# Low-density cancellation of loading between growth and etching

## Statement

Selective epitaxy fills windows that cover a fraction $f$ of a wafer, with $0\le f\le 1$. Deposition and HCl etching act together in the windows, and each consumes its own reactant. The net thickness rate is

$$G(f)=\frac{G_d}{1+af}-\frac{G_e}{1+bf}. \tag{1}$$

Here $G_d>0$ and $G_e\ge 0$ are the deposition and etch rates in the limit $f\to 0$, and $a>0$ and $b>0$ are their dimensionless loading constants. Positive $G$ means growth. Under the premises below:

1. **Cancellation.** The term of $G$ linear in $f$ vanishes if and only if
$$aG_d=bG_e. \tag{2}$$

2. **Residual.** When (2) holds,
$$G(f)-G(0)=\frac{aG_d(a-b)f^2}{(1+af)(1+bf)}=aG_d(a-b)f^2+O(f^3). \tag{3}$$

3. **Sign and size.** When (2) holds, there is net growth if and only if $b>a$. The residual is then a loss, with relative size
$$\frac{G(f)-G(0)}{G(0)}=-\frac{af}{1+af}\cdot\frac{bf}{1+bf}. \tag{4}$$

The two factors in (4) are the fractional depletions of the deposition precursor and of HCl at the surface. At cancellation the relative loading loss is their product.

## Premises and conventions

The index $i=d$ refers to the deposition precursor and $i=e$ to HCl.

- **P1, supply.** Far from the wafer, reactant $i$ has a concentration $c_i^0$ that does not depend on $f$. It reaches the surface with the flux $h_i(c_i^0-c_i)$ per unit wafer area, where $c_i$ is the concentration at the surface and $h_i$ is a constant mass-transfer coefficient.
- **P2, lateral mixing.** The windows are distributed evenly and spaced closely enough that $c_i$ is the same over all windows and over the mask between them.
- **P3, consumption.** The mask consumes nothing. In the windows, reactant $i$ is consumed at the rate $k_ic_i$ per unit open area. The constants $k_d$ and $k_e$ depend on temperature, but not on $f$ or on either concentration.
- **P4, film.** The two deposition sources of the alloy are represented by one lumped hydride precursor that delivers one film atom per molecule and releases no HCl. Etching consumes $\nu$ molecules of HCl per removed atom and removes atoms in the proportion in which they are present. Etch products do not redeposit. The film has a fixed atomic density $n$.
- **P5, state.** Growth is steady and the gas is ideal, with one temperature $T$ throughout.

The limit $f\to 0$ describes a wafer whose windows consume too little to lower the surface concentrations. Its rate $G(0)$ is the reference for every loading change below.

## Proof

### Step 1: the loading law

In steady state, the supply to a wafer area $A$ equals the consumption in its open part $fA$:

$$h_i(c_i^0-c_i)A=k_ic_i\,fA.$$

Dividing by $h_iA$ and collecting the terms in $c_i$ gives

$$c_i=\frac{c_i^0}{1+(k_i/h_i)f}. \tag{5}$$

By P4, the deposition rate is $k_dc_d/n$ and the etch rate is $k_ec_e/(\nu n)$. Inserting (5) and subtracting the second rate from the first yields (1), with

$$G_d=\frac{k_dc_d^0}{n},\qquad G_e=\frac{k_ec_e^0}{\nu n},\qquad a=\frac{k_d}{h_d},\qquad b=\frac{k_e}{h_e}. \tag{6}$$

A loading constant is thus the ratio of the surface reaction constant to the mass-transfer coefficient. From (5), the fractional depletions are

$$\theta_d=1-\frac{c_d}{c_d^0}=\frac{af}{1+af},\qquad \theta_e=1-\frac{c_e}{c_e^0}=\frac{bf}{1+bf}. \tag{7}$$

Equation (6) also shows that $G_e$ is proportional to the HCl concentration in the supply, while $a$, $b$ and $G_d$ do not contain it. The HCl supply therefore sets $G_e$ independently of the other three parameters.

### Step 2: the linear term

Differentiating (1) gives

$$G'(f)=-\frac{aG_d}{(1+af)^2}+\frac{bG_e}{(1+bf)^2},\qquad G'(0)=bG_e-aG_d. \tag{8}$$

The linear term of $G$ is $G'(0)f$. It vanishes for all $f$ if and only if $bG_e=aG_d$, which is (2). The two contributions have opposite signs because depletion of the precursor slows growth, whereas depletion of HCl slows removal.

### Step 3: the residual in closed form

For any constant $u>0$,

$$\frac{1}{1+uf}-1=-\frac{uf}{1+uf}.$$

Applying this identity to both terms of (1) gives

$$G(f)-G(0)=-\frac{aG_df}{1+af}+\frac{bG_ef}{1+bf}. \tag{9}$$

Now let (2) hold and replace $bG_e$ by $aG_d$:

$$G(f)-G(0)=aG_df\left[\frac{1}{1+bf}-\frac{1}{1+af}\right].$$

Over the common denominator, the bracket has the numerator $(1+af)-(1+bf)=(a-b)f$. This gives the first equality in (3). No power of $f$ has been dropped.

### Step 4: the quadratic term and its remainder

Subtracting $aG_d(a-b)f^2$ from the closed form, and using

$$(1+af)(1+bf)-1=f(a+b+abf),$$

gives the remainder

$$R(f)=aG_d(b-a)f^3\,\frac{a+b+abf}{(1+af)(1+bf)}. \tag{10}$$

The fraction tends to $a+b$ as $f\to 0$, so $R$ is of order $f^3$. This proves the second equality in (3). The cubic coefficient is $aG_d(b^2-a^2)$.

For $b>a$ the remainder is positive when $f>0$, and the quadratic term is negative. The quadratic term alone therefore overstates the loss. Dividing it by the closed form shows that it does so by the factor $(1+af)(1+bf)$.

### Step 5: net growth and relative loss

Condition (2) gives $G_e=aG_d/b$, so

$$G(0)=G_d-\frac{aG_d}{b}=\frac{G_d(b-a)}{b}. \tag{11}$$

This is positive if and only if $b>a$. Dividing the closed form in (3) by (11) cancels $G_d$ and turns $(a-b)/(b-a)$ into $-1$:

$$\frac{G(f)-G(0)}{G(0)}=-\frac{abf^2}{(1+af)(1+bf)}=-\theta_d\theta_e.$$

This is (4). Adding 1 to both sides gives

$$G(f)=G(0)\,\frac{1+(a+b)f}{(1+af)(1+bf)}. \tag{12}$$

For $b>a$ the right side is positive at every $f$ between 0 and 1. Film thus remains present for the etch reaction, as P3 requires. Both depletions increase with $f$, so the net rate falls monotonically as the open area grows. This completes the proof.

## Consequences

### No cancellation of the next order

When (2) holds, the quadratic coefficient is $aG_d(a-b)$. It vanishes only for $a=b$. Condition (2) then gives $G_e=G_d$, and (1) gives $G(f)=0$ for every $f$. With net growth, one HCl setting therefore removes the linear term but cannot remove the quadratic term as well.

### Gain and cost

Without HCl, $G(f)=G_d/(1+af)$, and the relative loading change is $-\theta_d$. At cancellation it is $-\theta_d\theta_e$. The added etch thus multiplies the relative loss by $\theta_e$, which is less than 1. The cost is a lower growth rate: by (11), the rate at $f\to 0$ falls from $G_d$ to $G_d(1-a/b)$.

### An HCl supply off the condition

Let the etch rate differ from its cancellation value by a relative amount $\varepsilon$, so that $G_e=(1+\varepsilon)aG_d/b$. Equation (9) becomes

$$G(f)-G(0)=aG_df\,\frac{\varepsilon(1+af)-(b-a)f}{(1+af)(1+bf)}. \tag{13}$$

The linear term is now $\varepsilon aG_df$. For $b>a$, an excess of HCl makes the net rate rise at first as the open area increases.

### Equal rates at a chosen open area

The numerator in (13) vanishes at a chosen $f_1>0$ if

$$\varepsilon_1=\frac{(b-a)f_1}{1+af_1},\qquad 1+\varepsilon_1=\frac{1+bf_1}{1+af_1}. \tag{14}$$

A window pattern with open area $f_1$ then grows at the same rate as one with $f\to 0$. The reference rate is

$$G_1(0)=G_d\left[1-\frac{a(1+bf_1)}{b(1+af_1)}\right]=\frac{G_d(b-a)}{b(1+af_1)}, \tag{15}$$

which is positive for $b>a$. Inserting (14) into (13) and dividing by (15) gives the relative change at intermediate open areas:

$$r(f)=\frac{abf(f_1-f)}{(1+af)(1+bf)}. \tag{16}$$

It is positive for $0<f<f_1$ and vanishes at both ends. To find its maximum, write $s=a+b$ and $p=ab$, so that the denominator is $1+sf+pf^2$. Setting $r'(f)=0$ gives

$$(f_1-2f)(1+sf+pf^2)=(f_1f-f^2)(s+2pf).$$

After expansion, the terms $sf_1f$ and $-2pf^3$ cancel, leaving

$$(s+pf_1)f^2+2f-f_1=0.$$

The product of the two roots is negative, so one root is positive. With $q=\sqrt{(1+af_1)(1+bf_1)}$, and hence $q^2-1=f_1(s+pf_1)$, that root is

$$f_*=\frac{q-1}{s+pf_1}=\frac{f_1}{1+q}. \tag{17}$$

At this point

$$f_*(f_1-f_*)=\frac{f_1^2q}{(1+q)^2},$$

$$1+sf_*+pf_*^2=\frac{(1+q)^2+sf_1(1+q)+pf_1^2}{(1+q)^2}=\frac{q(2+2q+sf_1)}{(1+q)^2},$$

where the last step uses $sf_1+pf_1^2=q^2-1$. Since $2+2q+sf_1=(\sqrt{1+af_1}+\sqrt{1+bf_1})^2$, the maximum is

$$r(f_*)=\frac{abf_1^2}{\left(\sqrt{1+af_1}+\sqrt{1+bf_1}\right)^2}. \tag{18}$$

Condition (2) makes the rate flat at low density. Condition (14) makes it equal at two densities and leaves the excursion (18) between them.

### The HCl pressure

The ideal-gas law gives the HCl partial pressure in the supply as $P=c_e^0k_BT$. With $k_e=bh_e$, equation (6) becomes

$$P=\frac{\nu nG_ek_BT}{bh_e}. \tag{19}$$

Inserting (2) gives the pressure for low-density cancellation:

$$P_0=\frac{\nu na\,G_dk_BT}{b^2h_e}. \tag{20}$$

Because $P$ is proportional to $G_e$, equal rates at $f_1$ require the pressure $(1+\varepsilon_1)P_0$.

## Numerical illustration

Consider a model of Ge-rich SiGe growth with added HCl at 550 °C and an open area of 8 percent. The following parameters are assumed:

- deposition rate $G_d$ = 0.5 nm/s;
- loading constants $a$ = 1.2 and $b$ = 3.6;
- HCl mass-transfer coefficient $h_e$ = 5 cm/s;
- atomic density $n$ = 4.5 × 10²² cm⁻³;
- HCl consumption $\nu$ = 2 molecules per removed atom.

The results belong to this model. Since $b>a$, cancellation is compatible with net growth.

**Setting the HCl supply.** Condition (2) requires an etch rate $G_e=aG_d/b$ of 0.167 nm/s. The net rate at $f\to 0$ is then 0.333 nm/s. By (20) with $T$ = (550 + 273.15) K, the HCl partial pressure is 0.947 Pa.

**Residual loading.** At the stated open area, the precursor is depleted by 8.76 percent and HCl by 22.4 percent. Their product gives a relative rate change of −1.96 percent. The closed form in (3) gives an absolute change of −0.00653 nm/s. The quadratic term alone gives −0.00922 nm/s, which is larger in magnitude by the factor $(1+af)(1+bf)$ = 1.41.

**Equal rates at the stated open area.** Condition (14) raises the etch rate to 0.196 nm/s and the HCl pressure to 1.11 Pa. The rate then has its maximum at an open area of 3.66 percent, where it exceeds the reference by 0.581 percent.

The step from low-density cancellation (2) to equal rates at a chosen open area (14) is illustrated by the relative change $[G(f)-G(0)]/G(0)$, plotted against the open area for $a$ = 1.2 and $b$ = 3.6, with the HCl supply held fixed along each curve and $f_1$ = 8 percent. Without HCl the rate falls linearly at first, whereas cancellation makes the curve start flat and leaves a smaller loss. With equal rates at both ends, the curve rises slightly, returns to zero at $f_1$ and becomes negative beyond it.

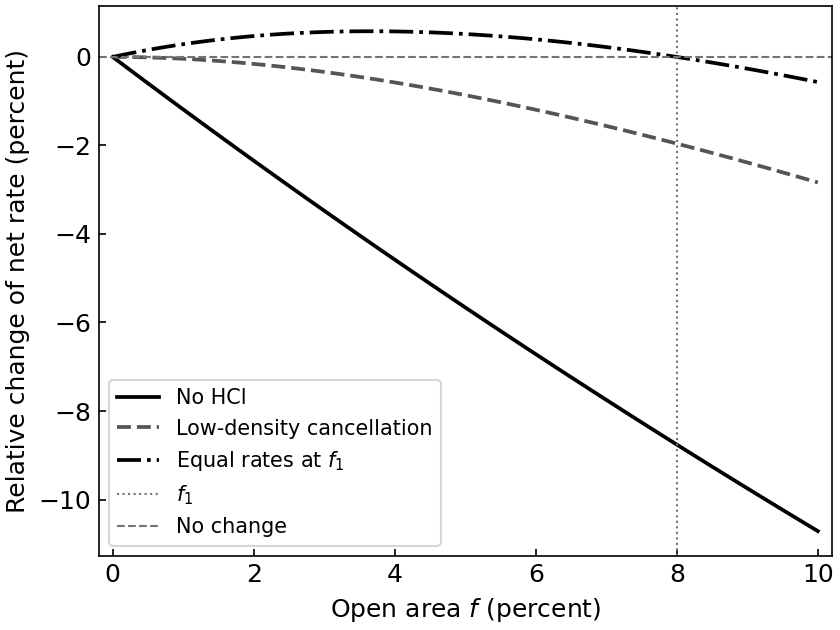

The table compares the three settings. The last column is the relative change between $f\to 0$ and the stated open area.

| HCl setting | $G_e$ (nm/s) | $G(0)$ (nm/s) | $G(f)$ (nm/s) | Change (percent) |
|---|---|---|---|---|
| No HCl | 0 | 0.5 | 0.456 | −8.76 |
| Low-density cancellation | 0.167 | 0.333 | 0.327 | −1.96 |
| Equal rates at both ends | 0.196 | 0.304 | 0.304 | 0 |

In this model, low-density cancellation reduces the relative loading loss from 8.76 percent to 1.96 percent. It also lowers the rate at $f\to 0$ from 0.5 nm/s to 0.333 nm/s.